COUPLING AND CROSSING RADIUS OF NON-ORTHOGONAL VALENCE-BOND DIABATS

Premises and notation

Two nuclei are clamped at a separation R. The electronic Hamiltonian Ĥ is real, non-relativistic and includes the nuclear repulsion. The wave function is confined to the span of two real, normalised valence-bond structures, a covalent one Φ₁ and an ionic one Φ₂. Each keeps its bonding pattern as R changes and serves as a diabat. Their overlap S = ⟨Φ₁|Φ₂⟩ obeys |S| < 1. With Hᵢⱼ = ⟨Φᵢ|Ĥ|Φⱼ⟩, write

Hₘ = (H₁₁ + H₂₂)/2,  δ = H₂₂ − H₁₁.

The adiabatic energies are the Rayleigh–Ritz energies in this span.

Results

Symmetric orthogonalisation gives two orthonormal states whose coupling V and diagonal energy difference Δ are

V = [H₁₂ − S(H₁₁ + H₂₂)/2]/(1 − S²),  Δ = δ/√(1 − S²).  (1)

Both are independent of the zero of energy. The adiabatic gap is

G = √(Δ² + 4V²),  (2)

which equals 2|V| where H₁₁ = H₂₂.

Let the diagonal elements be those of rigid, spherical, non-overlapping fragments in vacuum. If the ionisation energy IP of the donor exceeds the electron affinity EA of the acceptor, the ionic and covalent curves cross at

Rₓ = k/(IP − EA),  k = e²/(4πε₀) = 14.4 eV Å.  (3)

For H₂ in a minimal basis of 1s orbitals with an assumed exponent of 1, equation (3) gives Rₓ = 0.847 Å. The orbitals overlap at that distance, and the full diagonal elements of the model obey H₂₂ > H₁₁ at every R > 0. Its diabats do not cross, and its gap exceeds 2|V|.

Problem 1. The orthogonalised states

Let I be the unit matrix of order two, σx the matrix with rows (0, 1) and (1, 0), and σz the diagonal matrix with entries 1 and −1. The overlap matrix is M = I + Sσx. Symmetric (Löwdin) orthogonalisation transforms the structures with the positive definite matrix X = M^(−1/2). Show that it produces the orthonormal pair

χ₁ = pΦ₁ + qΦ₂,  χ₂ = qΦ₁ + pΦ₂,

p = ½[1/√(1 + S) + 1/√(1 − S)],  q = ½[1/√(1 + S) − 1/√(1 − S)].  (4)

Solution. The vectors (1, 1) and (1, −1) are eigenvectors of σx with eigenvalues +1 and −1. They are therefore eigenvectors of M with eigenvalues 1 + S and 1 − S, both positive because |S| < 1. The matrix X has the same eigenvectors, so it has the form X = pI + qσx, and its eigenvalues are

p + q = 1/√(1 + S),  p − q = 1/√(1 − S).

Half the sum and half the difference give (4). The overlap matrix of χ₁ and χ₂ is XMX = I, so they are orthonormal. The two eigenvalues also give

p² − q² = 1/√(1 − S²),  χ₁ ± χ₂ = (Φ₁ ± Φ₂)/√(1 ± S).  (5)

As S → 0, p → 1 and q → 0. Thus χ₁ goes over into the covalent structure and χ₂ into the ionic one, and they carry those names below.

Problem 2. The coupling

Show that the Hamiltonian matrix W in the basis χ₁, χ₂ has the elements

W₁₁ = Wₘ − Δ/2,  W₂₂ = Wₘ + Δ/2,  W₁₂ = V,  Wₘ = Hₘ − SV,  (6)

with V and Δ given by (1).

Solution. The matrix of the elements Hᵢⱼ can be written as

H = HₘI + H₁₂σx − (δ/2)σz,

and W = XHX. The first two terms commute with X, so for them the transformation is a multiplication by X² = M⁻¹ = (I − Sσx)/(1 − S²). With σx² = I,

X(HₘI + H₁₂σx)X = [(Hₘ − SH₁₂)I + (H₁₂ − SHₘ)σx]/(1 − S²).

The matrix σz anticommutes with σx. Moving it through the right-hand factor reverses the sign of q, and (5) gives

XσzX = (pI + qσx)(pI − qσx)σz = σz/√(1 − S²).

Collecting the terms,

W = WₘI + Vσx − (Δ/2)σz.

The coefficient of σx is the V of (1), and the coefficient of σz gives the Δ of (1). The coefficient of I is (Hₘ − SH₁₂)/(1 − S²); inserting H₁₂ = (1 − S²)V + SHₘ turns it into Hₘ − SV.

Since Δ is δ times a positive factor, the two have the same sign and the same zeros. Symmetric orthogonalisation therefore neither creates, removes nor moves a crossing of the diabats.

Problem 3. The zero of energy

Replace Ĥ by Ĥ + C, where C is a real number that may depend on R. Show that V and Δ are unchanged, whereas H₁₂ changes if S ≠ 0.

Solution. Each element Hᵢⱼ gains C⟨Φᵢ|Φⱼ⟩:

H₁₁ → H₁₁ + C,  H₂₂ → H₂₂ + C,  H₁₂ → H₁₂ + CS.

The difference δ is unchanged, and so is Δ. The numerator of V becomes

H₁₂ + CS − S(Hₘ + C) = H₁₂ − SHₘ,

so V is unchanged as well. By (6), Wₘ gains C, and W becomes W + CI.

For S ≠ 0 a suitable C gives H₁₂ any prescribed value; the choice C = −H₁₂/S makes it vanish. Hence H₁₂ by itself does not measure the interaction of the two structures. The nuclear repulsion is a term of the type C, so it drops out of V and Δ.

Problem 4. The gap and the mixing

Show that the adiabatic energies are E± = Wₘ ± G/2 with G given by (2), and that G = 2|V| at H₁₁ = H₂₂. For G > 0, show that the weight of χ₂ in the lower state is

w = ½(1 − Δ/G).  (7)

Solution. The Rayleigh–Ritz condition is det(H − EM) = 0. Because X(H − EM)X = W − EI and X is invertible, it is equivalent to

det(W − EI) = (E − Wₘ)² − Δ²/4 − V² = 0.

The roots are Wₘ ± ½√(Δ² + 4V²), which proves (2). At H₁₁ = H₂₂ the difference Δ vanishes and G = 2|V|.

The same gap follows without orthogonalisation. For H₁₁ = H₂₂ the eigenfunctions are Φ₁ ± Φ₂, with energies (H₁₁ ± H₁₂)/(1 ± S), and

½[(H₁₁ + H₁₂)/(1 + S) − (H₁₁ − H₁₂)/(1 − S)] = (H₁₂ − SH₁₁)/(1 − S²) = V.

For the eigenvectors, define an angle θ by cos 2θ = Δ/G and sin 2θ = −2(V/G). Then

W = WₘI − (G/2)(σz cos 2θ + σx sin 2θ).

The matrix in parentheses has the eigenvector (cos θ, sin θ) with eigenvalue +1 and the eigenvector (−sin θ, cos θ) with eigenvalue −1. The lower and upper states are therefore

Ψ₋ = χ₁ cos θ + χ₂ sin θ,  Ψ₊ = −χ₁ sin θ + χ₂ cos θ.  (8)

The weight of χ₂ in Ψ₋ is sin²θ = ½(1 − cos 2θ), which is (7). It is below ½ for δ > 0, equal to ½ at a crossing with V ≠ 0, and above ½ for δ < 0.

Problem 5. The crossing radius

Let Φ₁ describe a neutral donor D and a neutral acceptor A in vacuum, and Φ₂ the ion pair D⁺A⁻. Define IP = E(D⁺) − E(D) and EA = E(A) − E(A⁻). Take all four fragments as rigid, spherical charge distributions, and evaluate the diagonal elements as though these did not overlap, that is, without penetration or exchange terms.

(a) Derive (3).

(b) A model pair has the assumed parameters IP = 6 eV and EA = 3 eV. At its crossing, assume S = 0.1 and H₁₂ = −0.2 eV, with the energy zero at the separated neutral fragments. Find Rₓ, V and the gap, and repeat the calculation of V after a shift C = −10 eV.

Solution. (a) Put the energy zero at the separated neutral fragments. By the shell theorem, non-overlapping spherical distributions interact as point charges at their centres. The neutral pair then has no interaction energy. Forming the separated ions costs IP − EA, and bringing them to the distance R adds −k/R. Hence

H₁₁ = 0,  H₂₂ = IP − EA − k/R,  δ = IP − EA − k/R.  (9)

For IP > EA, δ rises monotonically with R from negative values to the positive limit IP − EA. It has one zero, at the Rₓ of (3), and by Problem 2 the orthogonalised diabats cross at the same radius. By (7) the lower state is mainly covalent for R > Rₓ and mainly ionic for R < Rₓ. For IP ≤ EA, δ is negative at every R and there is no crossing.

(b) Equation (3) gives Rₓ = 4.80 Å for the model pair. There H₁₁ = H₂₂ = 0, so

V = H₁₂/(1 − S²) = −0.202 eV,  G = 2|V| = 0.404 eV.

After the shift both diagonal elements equal −10 eV, and H₁₂ becomes −1.20 eV. Equation (1) returns V = −0.202 eV, as before.

Problem 6. The two structures of H₂

From here on, formulas are in atomic units: lengths in a₀ = 0.529 Å and energies in Eₕ = 27.2 eV, so that k = 1. Let a and b be identical, positive, normalised 1s orbitals on the two protons, with overlap s = ⟨a|b⟩ and 0 < s < 1. A product such as ab stands for a(1)b(2). The spatial parts of the two singlet structures are

Φ₁ = (ab + ba)/√[2(1 + s²)],  Φ₂ = (aa + bb)/√[2(1 + s²)].

The Hamiltonian is Ĥ = ĥ(1) + ĥ(2) + 1/r₁₂ + 1/R. Here ĥ = −½∇² − 1/r_a − 1/r_b, with r_a and r_b the distances of an electron from the protons, and r₁₂ is the distance between the electrons. Define h = ⟨a|ĥ|a⟩ and t = ⟨a|ĥ|b⟩. With (ij|mn) the Coulomb integral between the densities i(1)j(1) and m(2)n(2), define

U = (aa|aa),  J = (aa|bb),  K = (ab|ab),  L = (aa|ab).

Each of these integrals is unchanged when a and b are interchanged. Show that

S = 2s/(1 + s²),  δ = (U − J)/(1 + s²),  Δ = (U − J)/(1 − s²),  (10)

V = 2(t − sh)/(1 − s²) + [2(1 + s²)L − s(U + J) − 2sK]/(1 − s²)².  (11)

Solution. Each of the four cross overlaps between ab, ba and aa, bb equals s. This gives S = 4s/[2(1 + s²)], and from it

1 − S² = (1 − s²)²/(1 + s²)².

For Ĥ′ = Ĥ − 1/R the elements between orbital products are

⟨ab|Ĥ′|ab⟩ = 2h + J,  ⟨aa|Ĥ′|aa⟩ = 2h + U,

⟨ab|Ĥ′|ba⟩ = ⟨aa|Ĥ′|bb⟩ = 2st + K,  ⟨ab|Ĥ′|aa⟩ = sh + t + L.

The others follow by interchanging the orbitals or the electrons. Summing them and restoring the nuclear repulsion,

H₁₁ = (2h + 2st + J + K)/(1 + s²) + 1/R,

H₂₂ = (2h + 2st + U + K)/(1 + s²) + 1/R,

H₁₂ = 2(sh + t + L)/(1 + s²) + S/R.  (12)

Subtracting the first line from the second gives δ, and division by √(1 − S²) gives Δ. In H₁₂ − SHₘ the terms in 1/R cancel, as Problem 3 requires, and

(1 + s²)²(H₁₂ − SHₘ) = 2(1 + s²)(sh + t + L) − s(4h + 4st + U + J) − 2sK

= 2(1 − s²)(t − sh) + 2(1 + s²)L − s(U + J) − 2sK.

Dividing by (1 − s²)² gives (11).

Problem 7. The orthogonalised structures of H₂ are diabatic

Let ∂ denote the derivative with respect to R at fixed electron coordinates. Show that ⟨χ₁|∂χ₂⟩ = 0 for the structures of Problem 6, and that the radial non-adiabatic coupling of the adiabatic states is ⟨Ψ₊|∂Ψ₋⟩ = dθ/dR wherever G > 0.

Solution. Introduce the orthonormal molecular orbitals

g = (a + b)/√[2(1 + s)],  u = (a − b)/√[2(1 − s)].

Expanding the products shows that gg is a positive multiple of Φ₁ + Φ₂ and uu a positive multiple of Φ₂ − Φ₁. By (5) the same holds for χ₁ + χ₂ and χ₂ − χ₁, each of which has the norm √2. Therefore

χ₁ = (gg − uu)/√2,  χ₂ = (gg + uu)/√2.

A real function that stays normalised is orthogonal to its derivative, so ⟨gg|∂(gg)⟩ = ⟨uu|∂(uu)⟩ = 0. The cross term is ⟨gg|∂(uu)⟩ = 2⟨g|u⟩⟨g|∂u⟩, which vanishes because ⟨g|u⟩ = 0; likewise ⟨uu|∂(gg)⟩ = 0. All four elements ⟨χᵢ|∂χⱼ⟩ are thus zero.

Differentiating (8) gives Ψ₊ dθ/dR plus terms in ∂χ₁ and ∂χ₂. Those terms have no projection on Ψ₊, which leaves ⟨Ψ₊|∂Ψ₋⟩ = dθ/dR. Within the two-state space, the functions V(R) and Δ(R) therefore fix the radial non-adiabatic coupling through tan 2θ = −2(V/Δ).

Problem 8. The crossing radius of the H₂ model

Take a = exp(−r_a)/√π and b = exp(−r_b)/√π, with the assumed exponent 1 in both structures and at every R. The density a² produces at a distance r from its centre the Coulomb potential

φ(r) = 1/r − (1 + 1/r)exp(−2r).

The overlap, and the integrals of φ over the densities a² and b², are

s = (1 + R + R²/3)exp(−R),  U = 5/8,

J = 1/R − (1/R + 11/8 + 3R/4 + R²/6)exp(−2R).  (13)

Show that (3) gives Rₓ = 8/5 for this model, but that δ > 0 at every R > 0.

Solution. The orbital a is the ground state of the hydrogen atom, with energy −1/2, so IP = 1/2. The model anion aa has the energy 2(−1/2) + U = −3/8. The model's electron affinity is then EA = −1/2 + 3/8 = −1/8, and

IP − EA = U = 5/8,

or 17.0 eV. Equation (3) gives Rₓ = 8/5, or 0.847 Å. Dropping the exponentially decaying terms from (13) sets s = 0 and J = 1/R, and (10) then becomes δ = U − 1/R. This is the point-charge form (9), which the model approaches at large R.

For the sign of the full δ, consider the difference density ρ = a² − b². Its electrostatic self-energy is

½∬ρ(1)ρ(2)/r₁₂ d³r₁ d³r₂ = ½(U + U) − J = U − J.

The same energy equals 1/(8π) times the integral over all space of the squared electric field of ρ. For R > 0 the density ρ is not identically zero, so this integral is positive. Hence U > J, and by (10) both δ and Δ are positive at every R > 0.

At R = 8/5 the orbital overlap is s = 0.697, so the premise of non-overlapping fragments behind (3) is not met. There J = 13.0 eV, against the point-charge value 1/R = U, and the ionic structure lies δ = 2.71 eV above the covalent one.

Problem 9. Coupling and gap of the H₂ model

For the orbitals of Problem 8 the remaining integrals are given as

h = −1/2 − φ(R),  t = −s/2 − (1 + R)exp(−R),

L = [R + 1/8 + 5/(16R)]exp(−R) − [1/8 + 5/(16R)]exp(−3R),

and, by Sugiura's formula,

K = (1/5)(25/8 − 23R/4 − 3R² − R³/3)exp(−2R) + [6/(5R)][s²(γ + ln R) − z²E₁(4R) + 2szE₁(2R)].

Here z = (1 − R + R²/3)exp(R), γ is Euler's constant, and E₁(x) is the integral of exp(−y)/y over y from x to ∞. Evaluate V and G at R = 8/5, compare H₁₂ for two energy zeros, and tabulate the model from R = 1 to R = 6.

Solution. At R = 8/5 the integrals are, in hartree,

h = −1.059,  t = −0.8735,  J = 0.4772,  K = 0.2716,  L = 0.3851.

With s = 0.6972, the overlap of the structures is S = 0.9383. Equations (10), (11) and (2) give

V = −14.6 eV,  Δ = 7.83 eV,  G = 30.2 eV,

while 2|V| = 29.2 eV.

In (12) the energy zero is that of all four particles at rest and infinitely far apart, and H₁₂ = −29.0 eV. Moving the zero to two separated hydrogen atoms means C = 1 and gives H₁₂ = −3.43 eV. Equation (1) yields the same V from either set of elements.

The same formulas, with (7) for the ionic weight w, give the following values for the model.

R/a₀ | S | δ/eV | Δ/eV | V/eV | G/eV | w
1 | 0.988 | 1.10 | 7.29 | −23.0 | 46.6 | 0.422
8/5 | 0.938 | 2.71 | 7.83 | −14.6 | 30.2 | 0.371
2 | 0.873 | 4.03 | 8.25 | −11.0 | 23.4 | 0.324
3 | 0.622 | 7.41 | 9.45 | −5.55 | 14.6 | 0.176
4 | 0.365 | 9.92 | 10.7 | −2.84 | 12.1 | 0.0589
6 | 0.0940 | 12.4 | 12.5 | −0.701 | 12.6 | 0.00311

At R = 8/5 the coupling term 2|V| exceeds Δ, and the ionic weight is 0.371. At R = 6 the order is reversed, and the weight is 0.00311. Because Δ > 0 at every R > 0, equations (2) and (7) give G > 2|V| and w < ½ throughout: the lower state of the H₂ model acquires its ionic part through the coupling V, without a crossing of the diabats.

The full δ stays above zero where its point-charge form U − 1/R changes sign, at Rₓ = 1.6 a₀. The figure shows both, together with Δ, 2|V| and G, as functions of R for the H₂ model with the orbital exponent held at 1. The gap follows 2|V| at short distances and Δ at long ones, and the two contributions become equal between R = 3 and R = 4, well outside Rₓ.

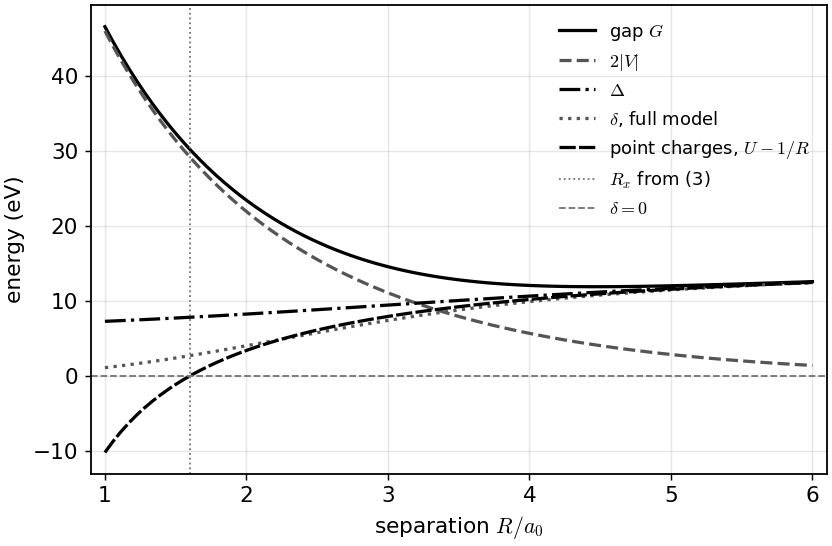

